## Appendix: Response of the shear constant of silicon to a changed lattice stiffness

### Question

A silicon crystal at 77 K is described by the Keating model. Its constants $c_{11}$ and $c_{12}$ are known, and its shear constant $c_{44}$ follows from them. The crystal is then warmed to 300 K. In which direction, and by how much, does $c_{44}$ move in each of these alternatives?

- **A.** The resistance to bond stretching falls by a fraction $s$, and the resistance to bond bending stays.
- **B.** The resistance to bond bending falls by $s$, and the resistance to bond stretching stays.
- **C.** Both fall by $s$.
- **D.** $c_{12}$ falls by $s$, and $c_{11}$ stays.
- **E.** $c_{11}$ falls by $s$, and $c_{12}$ stays.

A sixth change leaves the temperature at 77 K:

- **F.** The two sublattices are prevented from shifting against each other during shear.

The fraction $s$ is an assumed parameter, set to 4 %. The starting constants are the compiled values $c_{11}=$ 165.64 GPa and $c_{12}=$ 63.94 GPa (Oses 2018, temperature not stated). Assigning them to 77 K is an assumption, so the responses below belong to the model. Temperature enters through the stiffness parameters alone.

### Energy and conventions

Let $a$ be the cubic lattice parameter. The four bonds from an atom of one sublattice are $\mathbf r_i^0=(a/4)\,\mathbf n_i$, with

$$
\mathbf n_1=(1,1,1),\quad \mathbf n_2=(1,-1,-1),\quad \mathbf n_3=(-1,1,-1),\quad \mathbf n_4=(-1,-1,1).
$$

Hence $r_0^2=3a^2/16$, and $\mathbf r_i^0\cdot\mathbf r_j^0=-r_0^2/3$ for $i\neq j$. A primitive cell has volume $a^3/4$ and contains two atoms, four bonds and six bond angles at each atom. Its Keating energy is

$$
E=\frac{3\alpha}{8r_0^2}\sum_i\left(\mathbf r_i\cdot\mathbf r_i-r_0^2\right)^2
+2\,\frac{3\beta}{8r_0^2}\sum_{i<j}\left(\mathbf r_i\cdot\mathbf r_j+\frac{r_0^2}{3}\right)^2 ,
$$

where $\alpha>0$ measures bond stretching and $\beta>0$ bond bending. The factor 2 counts the two atoms, whose angles deform equally under homogeneous strain.

A small symmetric strain $\varepsilon$ and a relative sublattice displacement $(a/4)\mathbf w$ give

$$
\mathbf r_i=(1+\varepsilon)\mathbf r_i^0+\frac a4\,\mathbf w .
$$

To first order, the change of $\mathbf r_i\cdot\mathbf r_j$ is $(a^2/16)D_{ij}$, with

$$
D_{ij}=2\,\mathbf n_i\cdot\varepsilon\,\mathbf n_j+\mathbf w\cdot(\mathbf n_i+\mathbf n_j).
$$

Each bracket in $E$ vanishes in the undeformed crystal, so these first-order changes determine the energy to second order. With the abbreviations $p=\alpha/a$ and $q=\beta/a$, which have the unit of stress, the energy per volume is

$$
W=\frac1{32}\left[p\sum_i D_{ii}^2+2q\sum_{i<j}D_{ij}^2\right].
$$

The elastic constants are defined by

$$
W=\tfrac12c_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)
+c_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx})
+\tfrac12c_{44}(\gamma_{xy}^2+\gamma_{yz}^2+\gamma_{zx}^2),
$$

with engineering shears such as $\gamma_{xy}=2\varepsilon_{xy}$, after $W$ has been minimised over $\mathbf w$.

### The two constants without internal displacement

Twofold rotations about the cube axes leave a diagonal strain unchanged and reverse two components of $\mathbf w$ at a time. No term linear in $\mathbf w$ survives, and the minimum lies at $\mathbf w=0$.

For $\varepsilon=e\,\mathbf 1$, the changes are $D_{ii}=6e$ and $D_{ij}=-2e$ for $i\neq j$. The energy is $W=\tfrac32(3p+q)e^2$, while the definition gives $\tfrac32(c_{11}+2c_{12})e^2$. Therefore

$$
c_{11}+2c_{12}=3p+q .
$$

For $\varepsilon=\mathrm{diag}(e,-e,0)$, all $D_{ii}$ vanish. Four of the six pairs have $D_{ij}=\pm4e$, and the other two have zero. The energy is $W=4qe^2$, while the definition gives $(c_{11}-c_{12})e^2$. Therefore

$$
c_{11}-c_{12}=4q .
$$

The two equations together yield

$$
c_{11}=p+3q,\qquad c_{12}=p-q .
$$

### The shear constant and the identity

Let $\gamma=\gamma_{xy}$ be the sole strain. The twofold rotation about $z$ preserves it and reverses $w_x$ and $w_y$, so these two components vanish at the minimum. Write $w$ for $w_z$. Each $\mathbf n_i$ satisfies $n_xn_y=n_z$, which gives $D_{ii}=2n_{i,z}(\gamma+w)$. Among the pairs, $D_{14}=-2(\gamma-w)$ and $D_{23}=2(\gamma-w)$, and the other four vanish. The energy becomes

$$
W=\tfrac12\left[p(\gamma+w)^2+q(\gamma-w)^2\right].
$$

Setting $\partial W/\partial w=0$ gives

$$
w=-\frac{p-q}{p+q}\,\gamma,\qquad
c_{44}=\frac{4pq}{p+q}.
$$

From the previous section, $4p=c_{11}+3c_{12}$, $4q=c_{11}-c_{12}$ and $2(p+q)=c_{11}+c_{12}$. Substitution gives the Keating identity

$$
2c_{44}(c_{11}+c_{12})=(c_{11}-c_{12})(c_{11}+3c_{12}).
$$

For the starting constants, $p=$ 89.4 GPa and $q=$ 25.4 GPa. The identity then gives $c_{44}=$ 79.2 GPa. The compiled value is 79.51 GPa (Oses 2018, temperature not stated), which is 0.42 % higher. The responses are measured from the identity's value.

### Prediction by reasoning

The shear energy is that of two springs. Their extensions are $\gamma+w$ and $\gamma-w$, and their sum $2\gamma$ is fixed by the strain. With $w$ free, the springs act in series:

$$
\frac1{c_{44}}=\frac14\left(\frac1p+\frac1q\right).
$$

The softer spring contributes the larger part of the compliance. Here $q<p$, so bond bending is the softer spring.

**A and B.** Weakening either spring lowers $c_{44}$. The other spring keeps its stiffness, so the fractional fall is smaller than $s$. It is larger in B, where the softer spring is weakened.

**C.** Both compliances grow by the same factor, so $c_{44}$ falls by the fraction $s$.

**D.** Holding $c_{11}=p+3q$ while $c_{12}=p-q$ changes requires

$$
\delta p=\tfrac34\,\delta c_{12},\qquad \delta q=-\tfrac14\,\delta c_{12}.
$$

A fall of $c_{12}$ thus weakens stretching and strengthens bending. The second effect acts on the softer spring, but its increment is three times smaller. The derivatives of $c_{44}$ decide between them:

$$
\frac{\partial c_{44}}{\partial p}=\frac{4q^2}{(p+q)^2},\qquad
\frac{\partial c_{44}}{\partial q}=\frac{4p^2}{(p+q)^2}.
$$

Bending wins if $p^2>3q^2$. The ratio $p/q$ is 3.51 at the start and 3.36 at the end of the change. It decreases monotonically between them and stays above $\sqrt3$. Hence $c_{44}$ rises although $c_{12}$ falls.

**E.** This change can be made in two steps. First, both $c_{11}$ and $c_{12}$ fall by $s$, which lowers $c_{44}$ by $s$ because the identity's $c_{44}$ is proportional to a common factor of the two constants. Then $c_{12}$ is raised back to its starting value at the new $c_{11}$. This second step increases $p/q$ from its starting value, so the condition $p^2>3q^2$ holds throughout, and by the argument of D it lowers $c_{44}$ further. The total fall exceeds $s$.

**F.** With $w=0$, both springs are extended by $\gamma$ and act in parallel. Since the free minimum has $w\neq0$ when $p\neq q$, the constraint raises the energy and hence $c_{44}$. The constants $c_{11}$ and $c_{12}$ do not change, because their strains produce no internal displacement.

### Prediction by calculation

For small changes of the two springs, the derivatives above give

$$
\frac{\delta c_{44}}{c_{44}}=\frac{q}{p+q}\,\frac{\delta p}{p}+\frac{p}{p+q}\,\frac{\delta q}{q}.
$$

The weights are 0.221 for stretching and 0.779 for bending. Their sum is 1, which reproduces case C.

For the finite changes A and B, the series formula gives

$$
\left(\frac{\Delta c_{44}}{c_{44}}\right)_A=-\frac{s\,q}{(1-s)p+q},\qquad
\left(\frac{\Delta c_{44}}{c_{44}}\right)_B=-\frac{s\,p}{p+(1-s)q}.
$$

For D and E, the chain rule gives the slopes

$$
\left(\frac{\partial c_{44}}{\partial c_{12}}\right)_{c_{11}}=\frac{3q^2-p^2}{(p+q)^2},\qquad
\left(\frac{\partial c_{44}}{\partial c_{11}}\right)_{c_{12}}=\frac{p^2+q^2}{(p+q)^2}.
$$

The second slope follows from $\delta p=\delta q=\tfrac14\delta c_{11}$ at fixed $c_{12}$. The finite results for D and E come from inserting the changed constants into the identity.

For F, the parallel springs give

$$
c_{44}^{\,w=0}=p+q=\tfrac12(c_{11}+c_{12}),\qquad
\frac{c_{44}^{\,w=0}}{c_{44}}-1=\frac{(p-q)^2}{4pq}.
$$

The table lists the first-order estimate, the finite change and the new shear constant.

| Change | First order (%) | Finite change (%) | New $c_{44}$ (GPa) |
|---|---:|---:|---:|
| A: stretching falls | −0.886 | −0.914 | 78.5 |
| B: bending falls | −3.11 | −3.14 | 76.7 |
| C: both fall | −4 | −4 | 76.0 |
| D: $c_{12}$ falls, $c_{11}$ fixed | 1.48 | 1.44 | 80.3 |
| E: $c_{11}$ falls, $c_{12}$ fixed | −5.48 | −5.52 | 74.8 |
| F: internal displacement blocked | not a small change | 45.0 | 115 |

The calculation confirms each predicted sign and the order of the falls: A is smaller than B, B is smaller than C, and C is smaller than E.

### Condition for the reversed sign

The rise in D depends on the ratio $x=c_{12}/c_{11}$. The identity can be written as

$$
\frac{c_{44}}{c_{11}}=\frac{(1-x)(1+3x)}{2(1+x)},
$$

whose derivative with respect to $x$ has the sign of $1-6x-3x^2$. For $0<x<1$, the derivative changes sign at

$$
x^*=\frac{2}{\sqrt3}-1 ,
$$

which equals 0.155. This is the same condition as $p=\sqrt3\,q$. The starting constants have $x=$ 0.386, above $x^*$, so a small fall of $c_{12}$ at fixed $c_{11}$ raises $c_{44}$. In a Keating crystal with $0<x<x^*$, the same small fall would lower it.

With the sublattices free to shift, the shear constant at fixed $c_{11}$ passes through a maximum at $x^*$ and then falls, whereas with the shift blocked ($w=0$) it rises throughout. Both are plotted in units of $c_{11}$ against $x$; the curves meet at $x=0$, where $p=q$, and separate as $x$ grows. At the ratio of the starting constants, $x=$ 0.386, the free curve already slopes downwards, which is why $c_{44}$ rises in D.

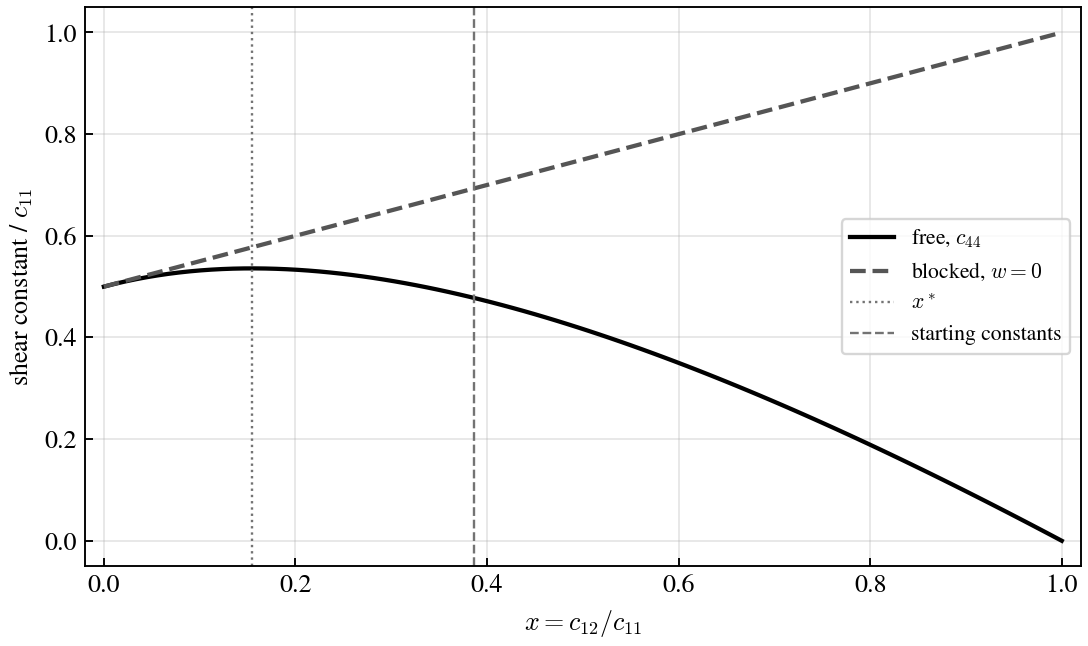

